# Appendix: Isoperimetric bound on the depletion potential of a body section

## Premises and conventions

A transistor body is uniform along the channel direction $z$. Its cross-section $\Omega$ in the $(x,y)$ plane is a bounded region enclosed by one piecewise smooth, simple closed curve $\partial\Omega$, so it is simply connected. Its area is $A$. The following premises hold throughout.

1. The body is fully depleted: the charge density is $s\,qN$, where $q>0$ is the elementary charge, $N>0$ is the uniform net density of ionised dopants, and $s=+1$ for donors or $s=-1$ for acceptors.
2. The permittivity $\varepsilon_s$ is uniform and isotropic.
3. The potential $\phi$ does not depend on $z$ and has one constant value $\phi_s$ on $\partial\Omega$.

The potential drop is defined as $u=s(\phi-\phi_s)$. It is measured inside the semiconductor, from its surface. Poisson's equation $\nabla^2\phi=-s\,qN/\varepsilon_s$ and $s^2=1$ give

$$-\nabla^2u=\frac{qN}{\varepsilon_s}\ \text{in }\Omega,\qquad u=0\ \text{on }\partial\Omega .$$

**Result.** With $u_{\max}$ the peak drop and $\bar u=A^{-1}\int_\Omega u\,dA$ the area-averaged drop,

$$u_{\max}\le\frac{qNA}{4\pi\varepsilon_s},\qquad \bar u\le\frac{qNA}{8\pi\varepsilon_s}.$$

Equality in either relation holds if and only if $\Omega$ is a disc.

## Step 1: Reduction to a geometric problem

Set $u=(qN/\varepsilon_s)\,w$. The function $w$ has the dimension of an area and satisfies

$$-\nabla^2w=1\ \text{in }\Omega,\qquad w=0\ \text{on }\partial\Omega .$$

It depends on the shape and size of $\Omega$ alone. The two claims become $M\equiv\max w\le A/4\pi$ and $\bar w\le A/8\pi$.

Three properties of $w$ are needed.

- *Positivity.* Since $-\nabla^2w>0$, the strong minimum principle gives $w>0$ in $\Omega$.
- *Smoothness.* The function $w+(x^2+y^2)/4$ is harmonic, so $w$ is real-analytic in $\Omega$. It is continuous up to $\partial\Omega$.
- *Few critical points.* If $\nabla w$ vanished on a set of positive area, both components of $\nabla w$, being real-analytic, would vanish throughout $\Omega$. That contradicts $\nabla^2w=-1$. The critical points therefore have zero total area.

## Step 2: Area above a level

For $0\le t\le M$ let $E_t=\{w>t\}$ and let $\mu(t)$ be its area. Positivity gives $\mu(0)=A$, and the definition of $M$ gives $\mu(M)=0$.

The coarea formula states that $\int_\Omega g\,|\nabla w|\,dA=\int_0^M dt\int_{w=t}g\,d\ell$ for every non-negative measurable $g$. Choose $g=1/|\nabla w|$ on the noncritical part of $E_t$ and $g=0$ elsewhere. Because the critical points have zero area,

$$\mu(t)=\int_t^M d\tau\int_{w=\tau}\frac{d\ell}{|\nabla w|}.$$

Thus $\mu$ is absolutely continuous, which means that it is the integral of its derivative, and for almost every $t$

$$-\mu'(t)=\int_{w=t}\frac{d\ell}{|\nabla w|}. \tag{1}$$

## Step 3: Flux through a level curve

By Sard's theorem, $\nabla w\neq0$ everywhere on the level set $\{w=t\}$ for almost every $t\in(0,M)$. Since $w=0$ on $\partial\Omega$, this level set stays inside $\Omega$. It is then a finite union of smooth closed curves and forms the whole boundary of $E_t$. The outward normal of $E_t$ points towards smaller $w$, so it is $\mathbf n=-\nabla w/|\nabla w|$. The divergence theorem gives

$$\mu(t)=-\int_{E_t}\nabla^2w\,dA=-\int_{w=t}\nabla w\cdot\mathbf n\,d\ell=\int_{w=t}|\nabla w|\,d\ell. \tag{2}$$

This is Gauss's law for the charge enclosed by the equipotential, in scaled form.

## Step 4: Two inequalities for the perimeter

Let $L(t)$ be the total length of $\{w=t\}$. Write the integrand of $L=\int d\ell$ as $|\nabla w|^{1/2}\,|\nabla w|^{-1/2}$. The Cauchy–Schwarz inequality, with (1) and (2), gives

$$L(t)^2\le\int_{w=t}|\nabla w|\,d\ell\int_{w=t}\frac{d\ell}{|\nabla w|}=\mu(t)\,[-\mu'(t)].$$

The planar isoperimetric inequality, applied to $E_t$ with its total boundary length, gives

$$4\pi\mu(t)\le L(t)^2,$$

with equality only when $E_t$ is a disc. For $t<M$ the area $\mu(t)$ is positive. Combining the two inequalities and dividing by $\mu(t)$ yields, for almost every $t\in(0,M)$,

$$-\mu'(t)\ge4\pi. \tag{3}$$

## Step 5: The two bounds

Because $\mu$ is absolutely continuous, (3) may be integrated from $0$ to $t$:

$$\mu(t)\le A-4\pi t,\qquad 0\le t\le M. \tag{4}$$

At $t=M$ the left side is zero, hence

$$M\le\frac{A}{4\pi}.$$

For the average, write $w$ at each point as $\int_0^M\theta(w-t)\,dt$, where $\theta$ is the unit step, and exchange the order of integration. This gives $\int_\Omega w\,dA=\int_0^M\mu(t)\,dt$. The integrand $A-4\pi t$ is non-negative up to $t=A/4\pi$, so (4) and $M\le A/4\pi$ imply

$$\int_\Omega w\,dA\le\int_0^{M}(A-4\pi t)\,dt\le\int_0^{A/4\pi}(A-4\pi t)\,dt=\frac{A^2}{8\pi}.$$

Division by $A$ gives $\bar w\le A/8\pi$. Multiplication of both bounds by $qN/\varepsilon_s$ gives the stated result.

## Step 6: Equality

*A disc attains both bounds.* For a disc of radius $R$ the solution is $w=(R^2-r^2)/4$, because $r^{-1}(r\,w')'=-1$ and $w(R)=0$. Its peak is $R^2/4=A/4\pi$. Its average is

$$\frac{1}{\pi R^2}\int_0^R\frac{R^2-r^2}{4}\,2\pi r\,dr=\frac{R^2}{8}=\frac{A}{8\pi}.$$

*No other section attains either bound.* Define $f(t)=\mu(t)+4\pi t$. By (3), $f$ does not increase on $[0,M]$, and $f(0)=A$.

If the peak bound is attained, then $f(M)=4\pi M=A$, so $f$ is constant. If the average bound is attained, every inequality in the chain for $\int_\Omega w\,dA$ is an equality. The second of them then requires $M=A/4\pi$, which is the previous case.

In both cases $-\mu'=4\pi$ for almost every $t$. Equality therefore holds in the isoperimetric inequality, and $E_t$ is a disc for almost every $t\in(0,M)$. Choose such levels $t_j$ decreasing to zero. The discs $E_{t_j}$, with centres $\mathbf c_j$ and radii $R_j$, are nested and grow with $j$. Their union is $\Omega$, because $w>0$ there.

Nesting implies $|\mathbf c_i-\mathbf c_j|\le R_j-R_i$ for $i<j$. The radii are increasing and bounded, so they converge to some $R$, and the centres converge to some $\mathbf c$ with $|\mathbf c-\mathbf c_j|\le R-R_j$. A point within $R_j$ of $\mathbf c_j$ is then within $R$ of $\mathbf c$. Conversely, a point closer to $\mathbf c$ than $R$ lies in $E_{t_j}$ for sufficiently large $j$. Hence $\Omega$ is the disc with centre $\mathbf c$ and radius $R$. $\square$

## Step 7: A closed-form check

For an ellipse with semi-axes $a$ and $b$, direct differentiation confirms the solution

$$w=M\left(1-\frac{x^2}{a^2}-\frac{y^2}{b^2}\right),\qquad M=\frac{a^2b^2}{2(a^2+b^2)}.$$

The level sets are similar ellipses, with $\mu(t)=\pi ab\,(1-t/M)$. Therefore

$$-\mu'-4\pi=\frac{2\pi(a^2+b^2)}{ab}-4\pi=\frac{2\pi(a-b)^2}{ab}\ge0,$$

in agreement with (3). With $A=\pi ab$, the ratio of the peak to its bound is $2ab/(a^2+b^2)$, which equals one for $a=b$ alone. The average of $w$ is $M/2$, so the average drop has the same ratio to its own bound.

## Numerical illustration: a silicon nanosheet

Consider a rectangular silicon sheet of width $W=$ 30 nm and thickness $H=$ 5 nm, surrounded by an equipotential surface. The relative static permittivity is 11.7 at 300 K (compiled value, Ioffe Institute). A uniform net doping $N=$ 10¹⁹ cm$^{-3}$ and full depletion are assumed, so the voltages below belong to this model sheet.

The area is $A=WH=$ 150 nm$^2$. The bounds are

- peak drop: $qNA/(4\pi\varepsilon_s)=$ 185 mV;
- average drop: $qNA/(8\pi\varepsilon_s)=$ 92.3 mV.

A disc of the same area, with radius $\sqrt{A/\pi}=$ 6.91 nm, would attain both.

The actual drops of the rectangle follow from the same boundary-value problem. Place the origin at its centre, with $x$ along $W$ and $y$ along $H$, and write $n=2k+1$. Then

$$w=\frac12\left(\frac{H^2}{4}-y^2\right)-\frac{4H^2}{\pi^3}\sum_{k=0}^{\infty}\frac{(-1)^k}{n^3}\,\frac{\cosh(n\pi x/H)}{\cosh(n\pi W/2H)}\cos\frac{n\pi y}{H}.$$

The first term satisfies $-\nabla^2w=1$ and vanishes at $y=\pm H/2$. Each term of the sum is harmonic and also vanishes there. At $x=\pm W/2$ the sum is the cosine expansion of the first term, so the two cancel. The factors $n^{-3}$ make the series converge uniformly, and the maximum principle makes the solution unique.

The peak lies at the centre. To see this, extend $w$ by odd reflection across the edges. The extension solves Poisson's equation with a bounded source, so $\nabla w$ is continuous up to the edges and corners. In the half $x>0$ the function $\partial_xw$ is harmonic. It vanishes at $x=0$ by symmetry and at $y=\pm H/2$ because $w=0$ along those edges. At $x=W/2$ it is not positive, because $w$ falls to zero there. The maximum principle gives $\partial_xw\le0$ for $x>0$. The same argument applies to $y$, and symmetry covers the other halves.

Evaluation at the centre and term-by-term averaging give

$$M=\frac{H^2}{8}-\frac{4H^2}{\pi^3}\sum_{k=0}^{\infty}\frac{(-1)^k}{n^3\cosh(n\pi W/2H)},$$

$$\bar w=\frac{H^2}{12}-\frac{16H^3}{\pi^5W}\sum_{k=0}^{\infty}\frac{\tanh(n\pi W/2H)}{n^5}.$$

With the sums taken from $k=0$ to $k=10$, multiplication by $qN/\varepsilon_s$ gives the following comparison.

| Quantity | Rectangle (mV) | Bound (mV) | Ratio |
|---|---:|---:|---:|
| Peak drop | 48.3 | 185 | 0.262 |
| Average drop | 28.8 | 92.3 | 0.312 |

Both drops of the model nanosheet lie below their isoperimetric bounds.

Step 5 gives the bounds by which the peak and average drops are divided in the plot, for ellipses and rectangles of varying aspect ratio; these ratios do not depend on $N$, $\varepsilon_s$ or the size of the section. Only the ellipse with $a=b$, a disc, reaches the bound, while the square already lies below it. All three curves fall as the section is elongated, and the vertical line marks the nanosheet at $W/H=$ 6.

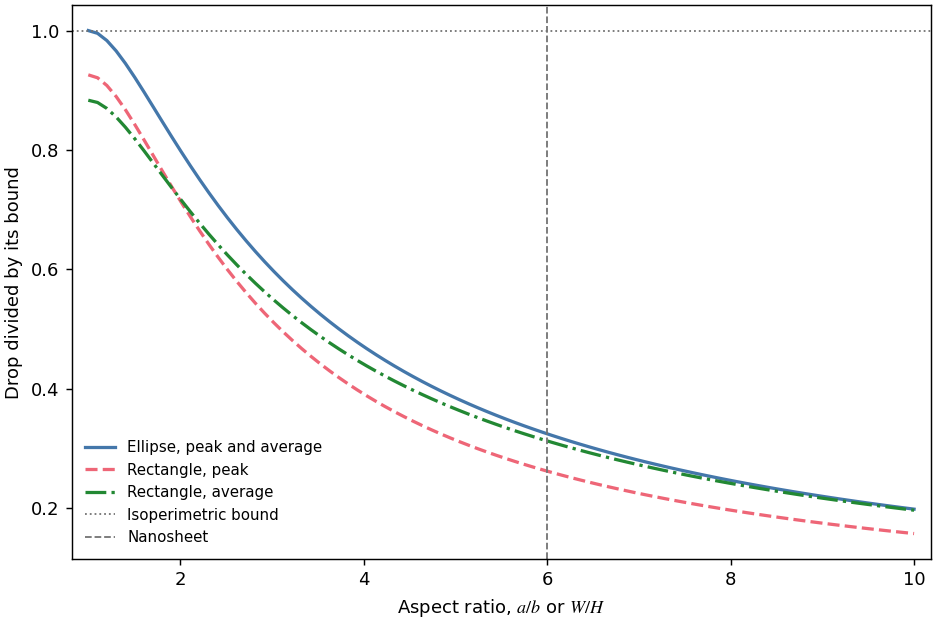

